Electron gas in an N-polar GaN channel: response to five changes

Question

An N-polar GaN channel of thickness t = 20 nm lies on an AlₓGa₁₋ₓN back barrier (x = 0.3, thickness d = 30 nm) above a GaN buffer. Find the electron sheet density n_s and the minimum channel thickness t_min. Predict, by reasoning and then by calculation, the effect of each single change: (a) t halved; (b) surface barrier raised by half; (c) d doubled; (d) d halved; (e) x lowered by a third.

Model

Channel and barrier are undoped and share one Fermi level E_F; q is the elementary charge. Their interface carries the polarisation charge +σ, assumed proportional to x, with an assumed σ/q = 1.5 × 10¹³ cm⁻². The gas is a sheet at this interface, where the GaN conduction-band edge is set at E_F: confinement and band-filling energies are omitted.

The conduction-band edge E_c lies qφ_b above E_F at the surface, with an assumed φ_b = 1.0 V, and qV_b above E_F in the AlGaN at its lower face. There E_F is assumed pinned at the buffer's valence-band edge, so qV_b = E_g + ΔE_c, where ΔE_c is the conduction-band offset.

Compiled GaN values are the gap E_g = 3.44 eV (Wing 2021) and the static dielectric constant along c, ε/ε₀ = 10.4 (Ioffe Institute), assumed for the barrier too. All results are the model's.

Solution

Let z point downward. The slope dE_c/dz is −qφ_b/t in the channel and (qV_b − ΔE_c)/d in the barrier. By Gauss's law it rises across the interface by q(σ − qn_s)/ε. Hence

qn_s = σ − εφ_b/t − ε(V_b − ΔE_c/q)/d.  (1)

Setting n_s = 0 gives

t_min = εφ_b/[σ − ε(V_b − ΔE_c/q)/d].  (2)

A gas requires a positive bracket, here d > 13.2 nm, and t > t_min; otherwise n_s = 0.

Write (1) as n_s = P − S − B, with the supply P = σ/q, the surface term S = εφ_b/(qt) = 2.87 × 10¹² cm⁻² and the barrier term B = εE_g/(q²d) = 6.59 × 10¹² cm⁻². Then n_s = 5.54 × 10¹² cm⁻² and t_min = 6.83 nm.

Reasoning

(a) The same voltage drops over half the distance, so the channel field doubles and n_s falls by S. Equation (2) does not contain t, so t_min is unchanged.

(b) The channel field grows by half, so n_s falls by S/2 and t_min grows by half.

(c) The barrier field halves, so n_s rises by B/2. The bracket in (2) grows and t_min falls.

(d) If the gas survived, the barrier field would double and n_s would fall by B. This loss exceeds the initial n_s, so the gas vanishes and t_min exceeds t.

(e) The offset cancels in V_b − ΔE_c/q = E_g/q, so S and B stay fixed. The density falls by P/3, which is more than a third of n_s because n_s < P. The bracket shrinks and t_min rises.

Calculation

Equations (1) and (2) give:

Case | n_s (cm⁻²) | change of n_s (%) | t_min (nm)
(a) | 2.66 × 10¹² | -52 | 6.83
(b) | 4.10 × 10¹² | -26 | 10.3
(c) | 8.83 × 10¹² | +60 | 4.91
(d) | 0 | gas lost | 31.6
(e) | 5.36 × 10¹¹ | -90 | 16.9

In case (d) the bracket in (2) is still positive, so a channel thicker than 31.6 nm restores the gas.

How far can a thicker channel make up for a loss of electrons? The plot shows n_s against t, on a logarithmic thickness axis, for the original structure (φ_b = 1.0 V, d = 30 nm, x = 0.3) and for changes (b) to (e), with points on the original curve at the given 20 nm and at the 10 nm of case (a). Each curve leaves zero at its own t_min and rises toward its own limit P − B, so the loss from a higher surface barrier fades in a thick channel, whereas a change of d or x shifts the limit itself.

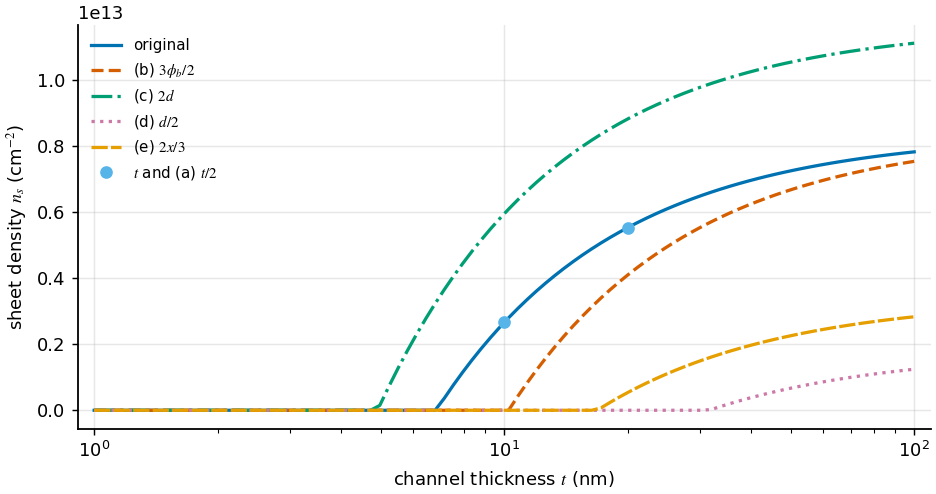

